# Sideband truncation in the periodic noise analysis of a sampler

**Premises and conventions.** I take a zero-mean, stationary white noise voltage $w(t)$ and pass it through a linear filter with unit gain at zero frequency and a single real pole at the frequency $f_c$. An ideal sampler reads the filter output at the instants $nT_s$, where $f_s=1/T_s$ is the clock frequency. The clock has no jitter, and the circuit is in its steady state.

Spectral densities are two-sided unless I call them one-sided. The autocorrelation $\Gamma$ and the density $S$ of a continuous signal are related by

$$\Gamma(\tau)=\int_{-\infty}^{\infty}S(\nu)\,e^{i2\pi\nu\tau}\,d\nu .$$

For a sequence with autocorrelation $\Gamma_m$ I define the density as

$$S(f)=T_s\sum_{m=-\infty}^{\infty}\Gamma_m\,e^{-i2\pi fmT_s},$$

so that its integral over the baseband $|f|\le f_s/2$ is the variance. The source has the constant density $S_w$, and I abbreviate

$$\omega_c=2\pi f_c,\qquad r=\frac{f_c}{f_s},\qquad \rho=e^{-2\pi r}.$$

## Problem 1. The noise ahead of the sampler

Find the density, the autocorrelation and the variance of the filter output $x(t)$. Evaluate the variance for a resistor $R$ at temperature $T$ that charges a capacitor $C$.

**Solution.** The filter obeys $\dot x=\omega_c(w-x)$. Its impulse response is $\omega_ce^{-\omega_cu}$ for $u\ge0$, and its transfer function is $1/(1+i\nu/f_c)$. The output density is therefore

$$S_x(\nu)=\frac{S_w}{1+(\nu/f_c)^2}. \tag{1}$$

The source has the autocorrelation $S_w\delta(\tau)$, so I obtain that of the output from the overlap of two shifted impulse responses:

$$\Gamma_x(\tau)=S_w\int_0^\infty\omega_c^2\,e^{-\omega_cu}e^{-\omega_c(u+|\tau|)}\,du=\pi f_cS_w\,e^{-\omega_c|\tau|}. \tag{2}$$

The variance is $\pi f_cS_w$. For the resistor I use the classical Johnson–Nyquist density $S_w=2k_BTR$, taken as white at all frequencies. With $f_c=1/(2\pi RC)$ the variance becomes $k_BT/C$.

## Problem 2. Sidebands and the truncation error

Write the density of the samples $x_n=x(nT_s)$ as a sum over sidebands, and define the error of cutting that sum off. Show that a discrete-time filter or a hold stage behind the sampler leaves the relative error unchanged.

**Solution.** The samples have the autocorrelation $\Gamma_m=\Gamma_x(mT_s)$. I split the frequency axis into intervals of width $f_s$ by writing $\nu=f+kf_s$, with $f$ in the baseband and $k$ an integer. Since $e^{i2\pi km}=1$,

$$\Gamma_m=\int_{-f_s/2}^{f_s/2}\Big[\sum_{k=-\infty}^{\infty}S_x(f+kf_s)\Big]e^{i2\pi fmT_s}\,df .$$

The bracket has the same Fourier coefficients as the density of the sequence, so the two are equal. I call the term with index $k$ the $k$-th sideband: it is the noise at the input frequency $f+kf_s$ that the sampler moves to $f$.

By a periodic noise analysis with sidebands from $-K$ to $K$ I mean the partial sum

$$S_K(f)=S_w\sum_{k=-K}^{K}\frac{r^2}{r^2+(k+f/f_s)^2}, \tag{3}$$

in which each retained term is taken to be free of error. The full density is $S_\infty(f)$, and the missing fraction is

$$\varepsilon_K(f)=1-\frac{S_K(f)}{S_\infty(f)}. \tag{4}$$

Every term of (3) is positive. A truncated analysis thus underestimates the noise, and $\varepsilon_K$ decreases strictly as $K$ grows.

A stable, linear, time-invariant discrete filter has a response $H$ with period $f_s$, so it multiplies every sideband by the same $|H(f)|^2$. Holding each sample for one period multiplies the time-averaged density at $f$ by $[\sin(\pi fT_s)/(\pi fT_s)]^2$, which does not depend on $k$ either. Both factors cancel in (4) wherever they are nonzero.

## Problem 3. The sum over all sidebands

Find $S_\infty(f)$ in closed form, and bound it over the baseband.

**Solution.** I sum in the time domain, where (2) gives $\Gamma_m=\pi f_cS_w\rho^{|m|}$. With $\theta=2\pi f/f_s$, the positive and negative values of $m$ form two geometric series:

$$\sum_{m=-\infty}^{\infty}\rho^{|m|}e^{-im\theta}=1+2\,\mathrm{Re}\,\frac{\rho e^{-i\theta}}{1-\rho e^{-i\theta}}=\frac{1-\rho^2}{1-2\rho\cos\theta+\rho^2}.$$

I divide the numerator and the denominator by $2\rho$ and multiply by $\pi f_cS_wT_s=\pi rS_w$:

$$S_\infty(f)=\pi rS_w\,\frac{\sinh2\pi r}{\cosh2\pi r-\cos\theta}. \tag{5}$$

This is largest at $f=0$ and smallest at $|f|=f_s/2$. The half-angle identities give

$$S_\infty(0)=\pi rS_w\coth\pi r,\qquad S_\infty(f_s/2)=\pi rS_w\tanh\pi r. \tag{6}$$

For $r\gg1$ both hyperbolic factors approach one, and the density becomes flat at $\pi rS_w$. At $f=0$ the sideband $k=0$ supplies $S_w$, so in this limit folding raises the low-frequency density by the factor $\pi f_c/f_s$.

## Problem 4. The omitted tail at zero frequency

Express $\varepsilon_K\equiv\varepsilon_K(0)$ in closed form, and enclose it between elementary functions.

**Solution.** At $f=0$ the sidebands $k$ and $-k$ are equal. I introduce

$$J(p)=\sum_{n=0}^{\infty}\frac{r}{(n+p)^2+r^2},\qquad p>0,$$

in terms of which the omitted part of (3) is

$$S_\infty(0)-S_K(0)=2S_w\sum_{k=K+1}^{\infty}\frac{r^2}{k^2+r^2}=2rS_w\,J(K+1).$$

The digamma function has the series

$$\psi(z)=-\gamma+\sum_{n=0}^{\infty}\Big(\frac1{n+1}-\frac1{n+z}\Big),$$

where $\gamma$ is Euler's constant. At $z=p+ir$ its imaginary part is, term by term, the series for $J$, so $J(p)=\mathrm{Im}\,\psi(p+ir)$. Dividing the tail by $S_\infty(0)$ from (6), I get

$$\varepsilon_K=\frac2\pi\tanh(\pi r)\;\mathrm{Im}\,\psi(K+1+ir). \tag{7}$$

For the bounds I use that $g(s)=r/(s^2+r^2)$ decreases strictly for $s>0$. Each term $g(n+p)$ is greater than the integral of $g$ over the unit interval to its right. For $p>1$ it is also less than the integral over the unit interval to its left. With $\int_p^\infty g\,ds=\arctan(r/p)$, adding these inequalities gives

$$\arctan\frac rp<J(p)<\arctan\frac r{p-1}. \tag{8}$$

For every $r>0$ and every integer $K\ge1$ it follows that

$$\frac2\pi\tanh(\pi r)\arctan\frac r{K+1}<\varepsilon_K<\frac2\pi\tanh(\pi r)\arctan\frac rK. \tag{9}$$

## Problem 5. The inverse law in K

Reduce (9) to a simple law for $f_s\ll f_c\ll Kf_s$, and bound the error of that law.

**Solution.** In this range the hyperbolic tangent approaches one and each arctangent approaches its argument. My candidate is therefore

$$\hat\varepsilon_K=\frac{2r}{\pi K}.$$

Because $\tanh\pi r<1$ and $\arctan z<z$ for $z>0$, the upper bound in (9) shows that $\varepsilon_K<\hat\varepsilon_K$. With $z=r/(K+1)$, the lower bound reads

$$\frac{\varepsilon_K}{\hat\varepsilon_K}>\tanh(\pi r)\cdot\frac K{K+1}\cdot\frac{\arctan z}z .$$

Each of the three factors lies between zero and one, and I bound how far each falls short of one. The first falls short by $2\rho/(1+\rho)<2\rho$, and the second by $1/(K+1)$. For the third I integrate $1/(1+t^2)>1-t^2$ from $0$ to $z$, which shows a shortfall of less than $\tfrac13z^2<\tfrac13(r/K)^2$.

A product of numbers between zero and one is at least one minus the sum of their shortfalls. Hence

$$\boxed{\;\varepsilon_K=\frac{2f_c}{\pi Kf_s}\,(1-\delta_K),\qquad 0<\delta_K<\eta_K\;} \tag{10}$$

with

$$\eta_K=2e^{-2\pi f_c/f_s}+\frac1{K+1}+\frac13\Big(\frac{f_c}{Kf_s}\Big)^2. \tag{11}$$

The condition $f_s\ll f_c$ makes the first term small, and $Kf_s\gg f_c$ makes the third small. Together they imply $K\gg1$, which makes the second small. Under these two conditions the analysis misses a fraction of about $2f_c/(\pi Kf_s)$ of the low-frequency density. This fraction is set by the ratio of the pole frequency to the highest retained input frequency $Kf_s$, so at a fixed pole and a fixed tolerance, halving the clock frequency doubles the required $K$.

## Problem 6. The rest of the baseband

Show that the same law holds at every baseband frequency, and for the variance at the output of a following discrete filter.

**Solution.** I put $\varphi=f/f_s$, with $|\varphi|\le\tfrac12$. The omitted sidebands with positive index have $|k+\varphi|=n+K+1+\varphi$, and those with negative index have $|k+\varphi|=n+K+1-\varphi$, where $n=0,1,2,\dots$ The tail is then

$$S_\infty(f)-S_K(f)=rS_w\big[J(K+1+\varphi)+J(K+1-\varphi)\big].$$

Both arguments of $J$ lie between $K+\tfrac12$ and $K+\tfrac32$, so (8) bounds the tail for $K\ge1$. The denominator $S_\infty(f)$ lies between the two values in (6). Pairing the lower bound on the tail with the largest denominator, and the upper bound with the smallest, I find

$$\frac2\pi\tanh(\pi r)\arctan\frac r{K+\frac32}<\varepsilon_K(f)<\frac2\pi\coth(\pi r)\arctan\frac r{K-\frac12}. \tag{12}$$

Neither bound depends on $f$, and the ratio of each to $\hat\varepsilon_K$ tends to one as $r$ and $K/r$ become large.

The missing fraction of the output variance is the mean of $\varepsilon_K(f)$ over the baseband with the non-negative weight $|H(f)|^2S_\infty(f)$. It therefore lies between the same two bounds.

## Problem 7. Choosing K and judging convergence

(a) Find the smallest $K$ that keeps $\varepsilon_K$ at or below a tolerance $\varepsilon_*$. (b) Compare the change caused by the last pair of sidebands with the error that remains. (c) Remove the leading error by combining two truncated sums.

**Solution.** (a) I set the upper bound in (9) equal to $\varepsilon_*$ and solve for a real number of sidebands:

$$K_*=r\cot\frac{\pi\varepsilon_*}{2\tanh\pi r}. \tag{13}$$

Here I require $0<\varepsilon_*<\tanh\pi r$, with $\varepsilon_*$ small enough that $K_*\ge1$. By the upper bound, every integer $K\ge K_*$ meets the tolerance. By the lower bound, every integer $K\le K_*-1$ fails it. The smallest adequate value is thus $\lfloor K_*\rfloor$ or $\lfloor K_*\rfloor+1$, and one evaluation of (7) decides between them.

(b) As a fraction of the full density, the pair $k=\pm K$ adds

$$\Delta_K=\frac{S_K(0)-S_{K-1}(0)}{S_\infty(0)}=\frac2\pi\tanh(\pi r)\,\frac r{K^2+r^2}. \tag{14}$$

For $K\gg r\gg1$ this is about $2r/(\pi K^2)$, so $\varepsilon_K\approx K\Delta_K$. The remaining error is about $K$ times the last change, and a small $\Delta_K$ does not imply an equally small $\varepsilon_K$.

(c) Doubling $K$ halves $\hat\varepsilon_K$, so I take $K'$ to be twice $K$ and form the combination

$$S_{\rm ex}=2S_{K'}(0)-S_K(0). \tag{15}$$

Using (10) for both sums, I obtain its relative error:

$$1-\frac{S_{\rm ex}}{S_\infty(0)}=2\varepsilon_{K'}-\varepsilon_K=\hat\varepsilon_K\,(\delta_K-\delta_{K'}).$$

Since $\eta_{K'}<\eta_K$, both $\delta_K$ and $\delta_{K'}$ lie between zero and $\eta_K$. The error of (15) is therefore smaller in magnitude than $\hat\varepsilon_K\eta_K$.

## Problem 8. From the ideal sampler to a switched capacitor

I model a switched-capacitor low-pass filter as follows. During a time $T_{\rm on}<T_s$ that ends at $nT_s$, a switch of constant resistance $R$ connects a capacitor $C_1$ to an input held at zero volts. The thermal noise $w(t)$ of this switch is the model's single noise source, and the pole is at $f_c=1/(2\pi RC_1)$. The switch then opens completely, and $C_1$ shares its charge with a storage capacitor $C_2$ in a step that I assume instantaneous and noiseless.

Find the low-frequency output density, and bound the departure of the missing fraction from that of the ideal sampler.

**Solution.** Let $v_n$ be the voltage on $C_1$ when the switch opens, and $y_n$ the common voltage after the sharing. The capacitor $C_1$ starts each charging interval at $y_{n-1}$. Integrating the filter equation of Problem 1 over that interval gives

$$v_n=a\,y_{n-1}+q_n,\qquad a=e^{-\omega_cT_{\rm on}},$$

$$q_n=\int_0^{T_{\rm on}}\omega_ce^{-\omega_cu}\,w(nT_s-u)\,du .$$

With $b=C_1/(C_1+C_2)$, charge conservation gives $y_n=(1-b)y_{n-1}+bv_n$, and so

$$y_n=(1-b+ab)\,y_{n-1}+b\,q_n .$$

The coefficient of $y_{n-1}$ lies between zero and one, so this is a stable discrete filter acting on $q_n$. Its gain at zero frequency is $H(0)=1/(1-a)$. By Problem 2 it has no effect on the missing fraction.

The $q_n$ are ideal samples of the white source passed through an impulse response that ends at $T_{\rm on}$. The corresponding transfer function is

$$G(\nu)=\int_0^{T_{\rm on}}\omega_ce^{-(\omega_c+i2\pi\nu)u}\,du=\frac{1-a\,e^{-i2\pi\nu T_{\rm on}}}{1+i\nu/f_c}.$$

Each sideband in (3) is thus multiplied by a factor between $(1-a)^2$ and $(1+a)^2$. The tail and the full sum are each multiplied by a factor in that same interval, so the missing fraction $\varepsilon_K^{\rm sw}$ of the switched circuit obeys

$$\Big(\frac{1-a}{1+a}\Big)^2\le\frac{\varepsilon_K^{\rm sw}(f)}{\varepsilon_K(f)}\le\Big(\frac{1+a}{1-a}\Big)^2. \tag{16}$$

The ratio differs from one by at most $4a/(1-a)^2$.

Different $q_n$ draw on disjoint stretches of white noise and are uncorrelated. Their variance is

$$S_w\int_0^{T_{\rm on}}\omega_c^2e^{-2\omega_cu}\,du=\frac{k_BT}{C_1}(1-a^2).$$

Their density is this variance times $T_s$. I multiply it by $H(0)^2$, and by two to make it one-sided, and obtain the low-frequency output density

$$S_y^{(1)}=\frac{2k_BT}{C_1f_s}\,\frac{1+a}{1-a}, \tag{17}$$

which does not depend on $C_2$.

## Problem 9. A 50 MHz pole clocked at 1 MHz

The filter of Problem 8 has $f_c$ = 50 MHz and $f_s$ = 1 MHz and works at 300 K. As model parameters I assume $C_1$ = 2 pF and a duty ratio $T_{\rm on}/T_s$ = 0.5. Find the full low-frequency density and its truncated values. Then find the numbers of sidebands needed for tolerances of 10%, 1% and 0.1%, and apply parts (b) and (c) of Problem 7.

**Solution.** The frequency ratio is $r$ = 50, and the model's switch resistance is $R=1/(2\pi f_cC_1)$ = 1590 Ω. The settling factor is $a$ = 6.0 × 10⁻⁶⁹. By (16), the missing fraction departs from that of the ideal sampler by a relative amount of at most 2.4 × 10⁻⁶⁸, so I use (7) for the switched circuit.

Equation (17) gives the model a one-sided output density of 4.14 × 10⁻¹⁵ V²/Hz. This is 157 times the one-sided density $4k_BTR$ of the switch resistance.

In the table, $\varepsilon_K$ comes from (7), $\hat\varepsilon_K$ is the inverse law, and $\delta_K=1-\varepsilon_K/\hat\varepsilon_K$ stands beside its bound (11). The last column is the density $(1-\varepsilon_K)S_y^{(1)}$ that the truncated analysis returns.

| $K$ | $\varepsilon_K$ (%) | $\hat\varepsilon_K$ (%) | $\delta_K$ | $\eta_K$ | Truncated density (V²/Hz) |
|---|---|---|---|---|---|
| 10 | 86.82 | 318.3 | 0.727 | 8.42 | 5.46 × 10⁻¹⁶ |
| 50 | 49.68 | 63.66 | 0.220 | 0.353 | 2.08 × 10⁻¹⁵ |
| 200 | 15.56 | 15.92 | 0.0224 | 0.0258 | 3.50 × 10⁻¹⁵ |
| 1000 | 3.179 | 3.183 | 0.00133 | 0.00183 | 4.01 × 10⁻¹⁵ |
| 5000 | 0.6365 | 0.6366 | 1.33 × 10⁻⁴ | 2.33 × 10⁻⁴ | 4.12 × 10⁻¹⁵ |

In the first row $Kf_s$ lies below $f_c$, which violates the condition of the inverse law, and $\hat\varepsilon_K$ exceeds one. In the second row the retained sidebands reach the pole, and about half of the density is still missing. In every row $\delta_K$ lies between zero and $\eta_K$, as (10) requires.

For the three tolerances I evaluate (13) and settle the integer with (7):

| Tolerance (%) | $K_*$ | Smallest $K$ | Highest input frequency $Kf_s$ (GHz) |
|---|---|---|---|
| 10 | 315.69 | 316 | 0.316 |
| 1 | 3182.84 | 3183 | 3.18 |
| 0.1 | 31830.96 | 31831 | 31.8 |

At $K$ = 3183, the bounds (12) place the missing fraction between 0.9995% and 1.0001% at every baseband frequency. The same bounds hold for the missing fraction of the output variance.

If I instead stop as soon as the last pair adds less than 0.1% of the full density, (14) makes me stop at $K$ = 172. At that point 18.0% of the density is still missing.

The missing fraction $\varepsilon_K$ from (7) is plotted against $K$ for $r$ = 50, together with the inverse law and the contribution $\Delta_K$ of the last pair from (14). Once the retained sidebands pass well beyond the pole, $\varepsilon_K$ joins the inverse law from below and falls as $1/K$, while $\Delta_K$ falls as $1/K^2$. The last pair therefore drops below the tolerance of 0.1% already at $K$ = 172, whereas the missing fraction does so only at $K$ = 31831.

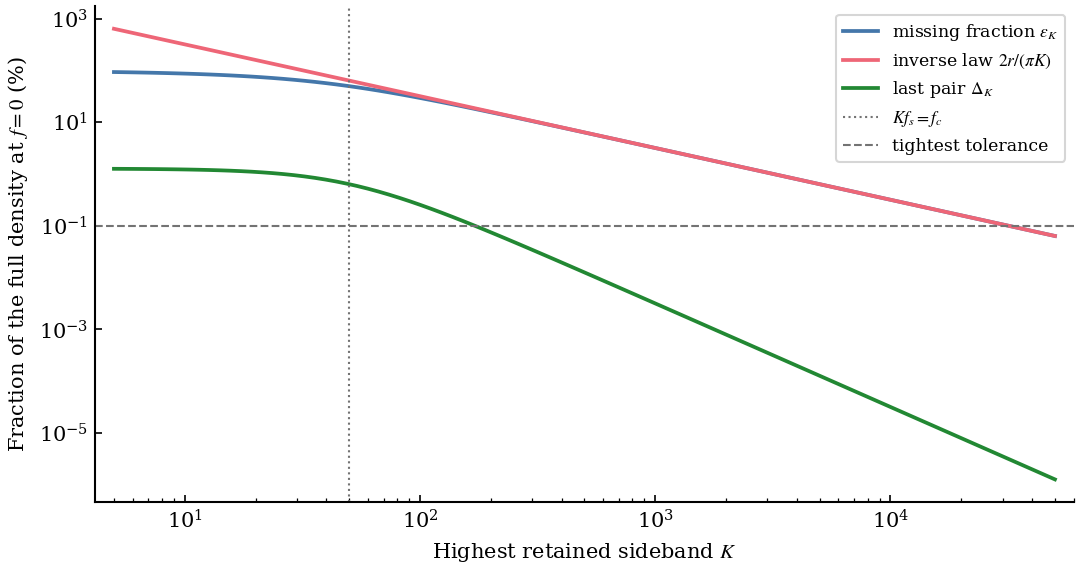

The sums with $K$ = 1000 and $K'$ = 2000 miss 3.18% and 1.59%. Their combination (15) has a relative error of 2.8 × 10⁻⁵, within the bound $\hat\varepsilon_K\eta_K$ = 5.8 × 10⁻⁵. It therefore meets the tightest of the three tolerances, for which a single truncated sum needs $K$ = 31831.

For this filter, with $K$ much larger than 50, keeping the sidebands from $-K$ to $K$ misses a fraction of about $2f_c/(\pi Kf_s)$ = 31.8/$K$ of the low-frequency output density, and bringing that fraction below 1% takes $K$ = 3183.